REAL SPECTRUM OF THE DEFINITE BETHE–SALPETER MATRIX AND THE TAMM–DANCOFF UPPER BOUND

1. Premises and conventions

A star denotes the complex conjugate, entry by entry; ᵀ denotes the transpose and † the conjugate transpose. I is the unit matrix of the size required, and a scalar added to a matrix stands for that multiple of I. Matrices are written by rows, and (x; y) is the column with x above y. A Hermitian matrix M is positive definite if v†Mv > 0 for every v ≠ 0. We set ħ = 1, so the frequency ω is an energy.

(P1) Finite basis. There are n transitions from occupied to empty one-particle levels. Their positive energies form the diagonal n×n matrix D. Each transition has a resonant amplitude, collected in x, and an antiresonant amplitude, collected in y. On the vectors (x; y) of length 2n the independent-particle response is

  χ₀(ω) = diag( (ω − D)⁻¹, −(ω + D)⁻¹ ).   (1)

(P2) Static kernel. The interacting response obeys the Bethe–Salpeter equation with a kernel K that does not depend on ω:

  χ = χ₀ + χ₀Kχ,  K = [[A − D, B], [B*, A* − D]].   (2)

The resonant block is Hermitian, A† = A. The coupling block is symmetric, Bᵀ = B. Both may be complex.

Define

  M = [[A, B], [B*, A*]],
  S = diag(I, −I),
  H = SM = [[A, B], [−B*, −A*]].   (3)

Symmetry of B gives B† = B*, so M is Hermitian. Also S† = S and S² = I, so M = SH.

(P3) Definiteness. M is positive definite.

From (1), χ₀⁻¹ = ωS − diag(D, D). From (2), χ⁻¹ = χ₀⁻¹ − K = ωS − M = S(ω − H). Therefore

  χ(ω) = (ω − H)⁻¹S,   (4)

and the poles of χ are the eigenvalues of H. The adjoint H† = MS = [[A, −B], [B*, −A*]] differs from H whenever B ≠ 0. The spectral theorem for Hermitian matrices therefore cannot be applied to H directly.

The Tamm–Dancoff approximation (TDA) sets B = 0, which turns H into diag(A, −A*). Taking v = (x; 0) in (P3) gives x†Ax > 0 for every x ≠ 0, so A is positive definite. Write

  Au_j = a_j u_j,  u_j†u_k = δ_jk,  0 < a_1 ≤ a_2 ≤ … ≤ a_n.

Conjugation gives A*u_j* = a_j u_j*. The TDA spectrum thus consists of the pairs ±a_j, and the a_j are the TDA excitation energies.

Theorem. Under (P1)–(P3):

(a) H is similar to a Hermitian matrix built from the Cholesky factor of M. It is diagonalisable, and its eigenvalues are real and nonzero.

(b) The eigenvalues form n pairs ±λ_j, with 0 < λ_1 ≤ λ_2 ≤ … ≤ λ_n, counted with multiplicity.

(c) With both lists in ascending order,

  λ_j ≤ a_j  for j = 1, …, n.   (5)

2. Reduction to a Hermitian problem

By the Cholesky theorem, a positive definite matrix has a unique factorisation M = LL† with L lower triangular and its diagonal real and positive. Comparing entries on both sides gives L column by column, for j = 1, …, 2n:

  L_jj = √( M_jj − ∑_{k<j} |L_jk|² ),
  L_ij = ( M_ij − ∑_{k<j} L_ik L_jk* ) / L_jj  for i > j.   (6)

Conversely, suppose that every radicand in (6) is positive. Then det L = ∏ L_jj > 0, so L is invertible, and v†Mv = |L†v|² > 0 for v ≠ 0. Carrying out (6) therefore decides whether (P3) holds.

Define

  W = L†SL.   (7)

Since S† = S, we have W† = W. Inserting M = LL† into H = SM gives

  L†H = L†SLL† = WL†,  hence  H = (L†)⁻¹ W L†.   (8)

So H is similar to W. By the spectral theorem, W has real eigenvalues and an orthonormal basis of eigenvectors. A similarity transformation preserves eigenvalues, multiplicities and diagonalisability. H is therefore diagonalisable with a real spectrum.

No eigenvalue vanishes, because

  det H = det S · det M = (−1)ⁿ ∏ L_jj² ≠ 0.

This proves (a).

3. Pairing of the eigenvalues

Let J = [[0, I], [I, 0]] be the matrix that exchanges x and y. It satisfies J† = J and J² = I. Multiplying a block matrix by J on both sides exchanges its block rows and its block columns. Since M* = [[A*, B*], [B, A]], this gives JM*J = M. Likewise JSJ = −S. Hence

  JH*J = (JSJ)(JM*J) = −SM = −H,   (9)

or equivalently HJ = −JH*.

Let Hz = λz, with λ real by (a). Conjugation gives H*z* = λz*, and so

  H(Jz*) = −JH*z* = −λ(Jz*).   (10)

Thus an eigenvector (x; y) with eigenvalue λ has a partner (y*; x*) with eigenvalue −λ.

The map z → Jz* is antilinear and is its own inverse. It therefore carries linearly independent vectors into linearly independent vectors, and the eigenspaces of λ and −λ have equal dimension. There are 2n eigenvalues and none is zero, so n are positive and n are their negatives. This proves (b).

4. Eigenvectors, normalisation and completeness

Choose orthonormal eigenvectors of W for its n positive eigenvalues:

  Ww_j = λ_j w_j,  w_j†w_k = δ_jk.

Define

  z_j = SLw_j / √λ_j = (x_j; y_j),  p_j = Jz_j* = (y_j*; x_j*).   (11)

Then

  Hz_j = SLL†SLw_j / √λ_j = SLWw_j / √λ_j = λ_j z_j,

and Hp_j = −λ_j p_j by (10). The whole eigenproblem is thus solved by the factorisation (6), the product (7), one Hermitian diagonalisation and the multiplications in (11).

Normalisation follows from S³ = S:

  z_j†Sz_k = w_j†L†SLw_k / √(λ_jλ_k) = w_j†Ww_k / √(λ_jλ_k) = δ_jk.   (12)

In components, x_j†x_k − y_j†y_k = δ_jk. The argument includes degenerate eigenvalues, since the w_j were chosen orthonormal within each eigenspace.

For the partners,

  p_j†Sp_k = z_jᵀ(JSJ)z_k* = −(z_j†Sz_k)* = −δ_jk.

For the mixed products, use M = SH to write the eigenvalue equations as Mz_j = λ_j Sz_j and Mp_k = −λ_k Sp_k. Let the Hermitian matrix M act first to the left and then to the right:

  z_j†Mp_k = λ_j z_j†Sp_k = −λ_k z_j†Sp_k.

Since λ_j + λ_k > 0, the product z_j†Sp_k vanishes. The remaining products follow from the same eigenvalue equations. Collected:

  p_j†Sp_k = −δ_jk,  z_j†Sp_k = 0,
  z_j†Mz_k = p_j†Mp_k = λ_j δ_jk,  z_j†Mp_k = 0.   (13)

The 2n vectors z_k and p_k are linearly independent: multiplying a vanishing linear combination by z_k†S or by p_k†S isolates one coefficient and shows that it is zero. They form a basis, and any vector v has the expansion

  v = ∑_k ( c_k z_k + d_k p_k ),  c_k = z_k†Sv,  d_k = −p_k†Sv.   (14)

Here and below, sums over k without stated limits run from 1 to n. By (12) and (13), both quadratic forms are diagonal in this basis:

  v†Sv = ∑_k ( |c_k|² − |d_k|² ),
  v†Mv = ∑_k λ_k ( |c_k|² + |d_k|² ).   (15)

Inserting the coefficients into (14) gives v = ∑_k (z_k z_k† − p_k p_k†)Sv for every v. This is the completeness relation ∑_k (z_k z_k† − p_k p_k†) = S. Substitute it for S in (4) and let (ω − H)⁻¹ act on the eigenvectors:

  χ(ω) = ∑_k [ z_k z_k† / (ω − λ_k) − p_k p_k† / (ω + λ_k) ].   (16)

The response has simple poles on the real axis. The positive poles λ_k are the excitation energies of the full problem.

5. A minimum–maximum principle

Fix j. Subtract λ_j times the first line of (15) from the second:

  v†Mv − λ_j v†Sv = ∑_k (λ_k − λ_j)|c_k|² + ∑_k (λ_k + λ_j)|d_k|².   (17)

Every term of the second sum is non-negative. In the first sum, the terms with k ≥ j are non-negative and those with k ≤ j are non-positive.

Call a subspace V positive if v†Sv > 0 for every nonzero v in V. On such a subspace define

  R(v) = v†Mv / v†Sv.

R does not change when v is rescaled, and it is continuous on the unit sphere of V, which is compact. It therefore attains a maximum on V.

Lemma. For j = 1, …, n,

  λ_j = min_V max_{v in V, v ≠ 0} R(v),   (18)

where V runs over the positive subspaces of dimension j.

Proof, first half: no such subspace has a maximum below λ_j. Let V be positive and of dimension j. Impose the conditions

  c_k = z_k†Sv = 0  for k = 1, …, j − 1.

These are j − 1 homogeneous linear equations on a space of dimension j, so they have a solution v ≠ 0 in V. For j = 1 there is no condition, and any nonzero v in V serves. For this v, every term on the right of (17) is non-negative. Division by v†Sv > 0 gives R(v) ≥ λ_j. The maximum over V is therefore at least λ_j.

Second half: one such subspace attains λ_j. Take the span of z_1, …, z_j. There all d_k vanish, as do the c_k with k > j, so the subspace is positive by (15). The right side of (17) is non-positive on it, so R(v) ≤ λ_j, with equality at v = z_j. This proves (18).

6. The Tamm–Dancoff upper bound

Use the lowest j TDA eigenvectors as a trial subspace:

  V_j = span{ (u_1; 0), …, (u_j; 0) }.

It has dimension j. For v = (x; 0) the definitions (3) give

  v†Sv = x†x,  v†Mv = x†Ax.

The first relation shows that V_j is positive. The second shows that B drops out of R on V_j. Write x = ∑_{k≤j} t_k u_k. Then

  R(v) = ∑_{k≤j} a_k |t_k|² / ∑_{k≤j} |t_k|² ≤ a_j,   (19)

with equality at x = u_j. The maximum of R on V_j is a_j. By (18), λ_j is the minimum of such maxima over all positive subspaces of dimension j, and V_j is one of these. Hence λ_j ≤ a_j. This proves (c) and completes the theorem.

The proof uses the ordering of the two lists and places no condition on the size of B beyond (P3). The index j is the position in the ordered list, so (5) holds through degeneracies and level crossings. For any energy E > 0, each a_j ≤ E implies λ_j ≤ E. The full problem therefore has at least as many excitation energies in the interval from 0 to E as the TDA has.

Case of equality. Suppose λ_j = a_j for some j. Take the vector v = (x; 0) in V_j supplied by the first half of the lemma. It satisfies λ_j ≤ R(v) ≤ a_j, so R(v) = λ_j and the right side of (17) is zero. That side is a sum of non-negative terms, so each term vanishes. Thus all d_k = 0, and c_k = 0 unless λ_k = λ_j. It follows that Hv = λ_j v, whose two block rows read

  Ax = λ_j x,  B*x = 0.

Since x ≠ 0, B must be singular. Consequently, det B ≠ 0 implies λ_j < a_j for every j.

7. A sum rule and a lower bound

Squaring H in (3) gives the diagonal blocks A² − BB* and (A*)² − B*B. These are complex conjugates of each other. The trace of A² is ∑_j a_j². Since B* = B†, the trace of BB* is the squared Frobenius norm,

  ‖B‖² = ∑_{i,k} |B_ik|².

Both traces are real, so tr H² = 2(∑_j a_j² − ‖B‖²). By (a) and (b), also tr H² = 2∑_j λ_j². Equating the two expressions gives

  ∑_j ( a_j² − λ_j² ) = ‖B‖².   (20)

By (5) and λ_j > 0, every term on the left is non-negative. No single term can then exceed the total, so

  a_j² − ‖B‖² ≤ λ_j² ≤ a_j².   (21)

The TDA eigenvalues and the norm of B thus enclose every excitation energy. Equation (20) also shows that any B ≠ 0 lowers at least one level strictly.

8. Leading shift at weak coupling

Replace B by sB with s real, and call the resulting matrices M(s) and H(s). Multiplication by S on both sides reverses the sign of the off-diagonal blocks, so

  M(s) = ½(1 + s)M + ½(1 − s)SMS.

Both M and SMS are positive definite. For |s| ≤ 1 the weights are non-negative and add to 1, so M(s) obeys (P3) and the theorem applies to H(s).

Assume that a_j is a simple eigenvalue of A. The eigenvalues of −A* are negative, so a_j is also a simple eigenvalue of H(0). By the perturbation theorem for simple eigenvalues, λ_j(s) and a suitably normalised eigenvector are analytic near s = 0. Moreover SH(s)S = H(−s), so H(s) and H(−s) have the same spectrum and λ_j(s) is even in s.

The block rows of the eigenvalue equation are

  Ax + sBy = λx,  −sB*x − A*y = λy.

For λ > 0 the matrix A* + λ is positive definite and hence invertible. The second row gives y = −s(A* + λ)⁻¹B*x. Insert this into the first row and multiply from the left by u_j†:

  (a_j − λ) u_j†x = s² u_j†B(A* + λ)⁻¹B*x.   (22)

As s → 0, x → u_j and λ → a_j. To leading order these limits may be used in u_j†x and on the right side. The inverse has the expansion

  (A* + a_j)⁻¹ = ∑_k u_k* u_kᵀ / (a_j + a_k).

Symmetry of B gives u_kᵀB*u_j = (u_j†Bu_k*)*. Therefore

  λ_j(s) = a_j − s² ∑_k |u_j†Bu_k*|² / (a_j + a_k) + O(s⁴).   (23)

The remainder is of fourth order because λ_j(s) is even. All denominators are sums of positive energies, so the second-order shift is non-positive, in agreement with (5).

9. The role of definiteness

Take n = 1, with A = a real and B = b complex, and drop (P3) for this section. The eigenvalues of M are a ± |b|. Direct multiplication gives

  H² = (a² − |b|²)I,  tr H = 0.

Four cases follow.

• a > |b|. (P3) holds, and λ_1 = √(a² − |b|²) ≤ a. The lower bound in (21) is attained.

• a = |b| > 0. M is semidefinite and singular. Here H ≠ 0 but H² = 0, so H is not diagonalisable. Semidefiniteness cannot replace (P3) in (a).

• 0 < a < |b|. A is positive definite but M is indefinite. The eigenvalues of H are ±i√(|b|² − a²). Positive TDA energies do not imply a real spectrum of H.

• a < −|b|. M is negative definite. The eigenvalues of H are real, but the positive one exceeds a. A real spectrum implies neither (P3) nor the bound (5).

10. Numerical illustration: two coupled transitions

Take n = 2 with real blocks. All entries are assumed parameters of a model system:

  A = [[2.0, 0.5], [0.5, 3.0]] eV,
  B = [[0.8, 0.3], [0.3, 0.6]] eV.

The 4×4 matrices M and H follow from (3), with the two resonant components first.

Cholesky factor. The recursion (6) gives the rows of L, in units of √eV:

  ( 1.4142, 0, 0, 0 )
  ( 0.3536, 1.6956, 0, 0 )
  ( 0.5657, 0.0590, 1.2948, 0 )
  ( 0.2121, 0.3096, 0.2794, 1.6677 )

All four radicands are positive, so the model satisfies (P3).

Hermitian problem. By (7) the rows of W, in eV, are

  ( 1.7600, 0.5004, -0.7917, -0.3538 )
  ( 0.5004, 2.7757, -0.1629, -0.5164 )
  ( -0.7917, -0.1629, -1.7546, -0.4659 )
  ( -0.3538, -0.5164, -0.4659, -2.7811 )

Its eigenvalues are -3.0817, -1.6802, 1.6802 and 3.0817 eV. They form two pairs ±λ_1 and ±λ_2, as (b) requires.

Check from invariants. For n = 2, the sum rule (20) and the determinant of Section 2 fix the sum and the product of the squared energies:

  P = λ_1² + λ_2² = tr A² − ‖B‖² = 12.3200 eV²,
  Q = λ_1²λ_2² = det H = ∏ L_jj² = 26.8096 eV⁴.

The squared energies are the roots of a quadratic:

  λ² = ½( P ∓ √(P² − 4Q) ).   (24)

This gives λ_1 = 1.6802 eV and λ_2 = 3.0817 eV, the same values as the diagonalisation of W.

Eigenvectors. Equation (11) gives, up to an overall sign for each vector,

  z_1 = ( 0.9639, -0.3232; -0.1831, -0.0008 ),
  z_2 = ( 0.3381, 0.9519; -0.0993, -0.1024 ).

The antiresonant weights are y_1†y_1 = 0.0335 and y_2†y_2 = 0.0204. By (12), each resonant weight x_j†x_j is larger by 1.

Trial vectors. For j = 1 take v = (u_1; 0), for which v†Sv = 1 and R(v) = a_1. The right side of (17) then splits the TDA error a_1 − λ_1 into three non-negative parts:

  (λ_2 − λ_1)|c_2|² = 0.0038 eV,
  2λ_1|d_1|² = 0.0958 eV,
  (λ_1 + λ_2)|d_2|² = 0.0132 eV.

Their sum is 0.1127 eV. For j = 2 the condition c_1 = 0 selects v = (x; 0) with x orthogonal to x_1. This vector has R(v) = 3.2003 eV, which lies between λ_2 and a_2, as Sections 5 and 6 require.

Comparison with the TDA. Diagonalising A gives the upper bounds a_j. The lower bounds √(a_j² − ‖B‖²) come from (21), with ‖B‖² = 1.1800 eV². In the order lower bound, λ_j, a_j:

  j = 1:  1.4263 eV < 1.6802 eV < 1.7929 eV,
  j = 2:  3.0175 eV < 3.0817 eV < 3.2071 eV.

The upper inequalities are strict because det B = 0.39 eV² is nonzero. The two terms of the sum rule (20) are 0.3915 eV² and 0.7885 eV², and they add up to ‖B‖².

The enclosure (21) can be followed as the coupling is switched on, by replacing B with sB at fixed A as in Section 8. The figure shows λ_1(s) and λ_2(s) from (24), together with the lower bounds √(a_j² − s²‖B‖²) and the TDA energies a_1 = 1.7929 eV and a_2 = 3.2071 eV; the model above is s = 1. Each level starts at its TDA value and falls as s grows, staying between its two bounds.

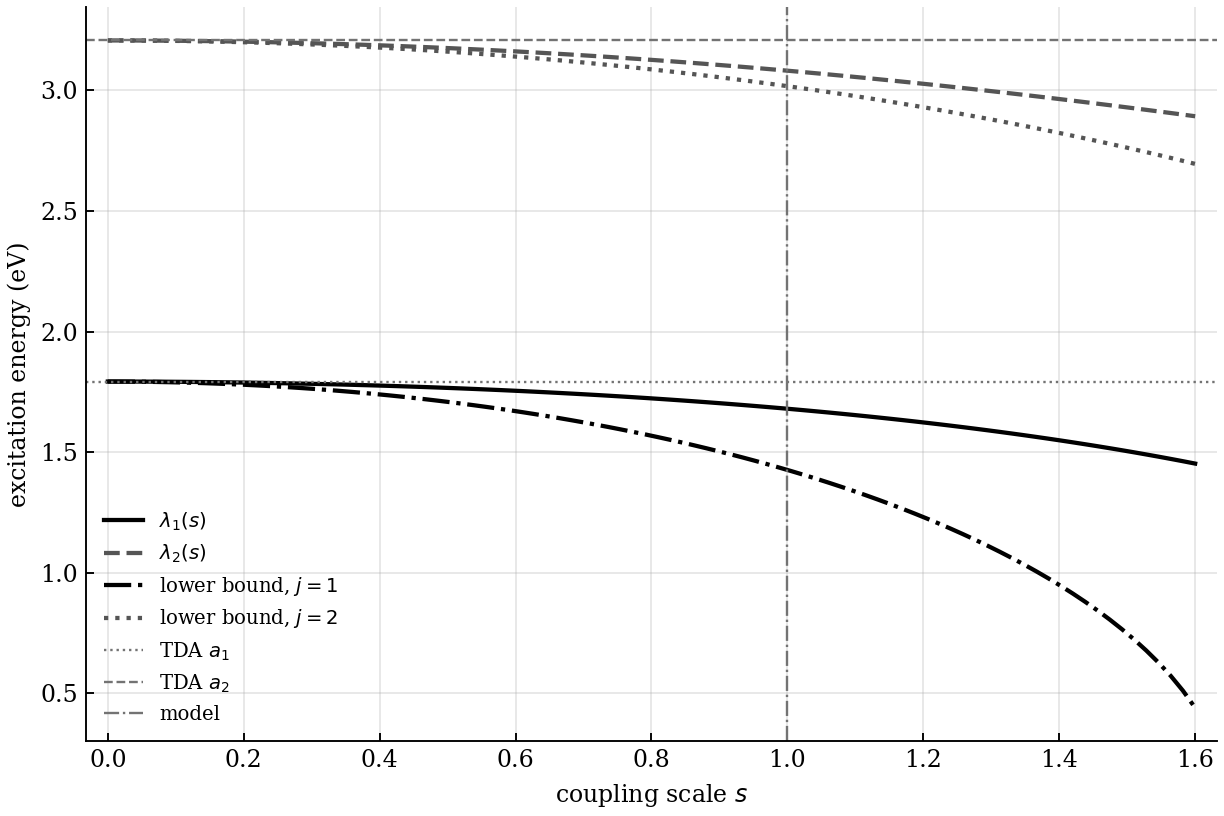

The second-order term of (23), taken at s = 1, estimates the downward shifts as 0.1030 eV and 0.1264 eV. The full 4×4 solution of the model places the first excitation 0.1127 eV and the second 0.1254 eV below their Tamm–Dancoff values.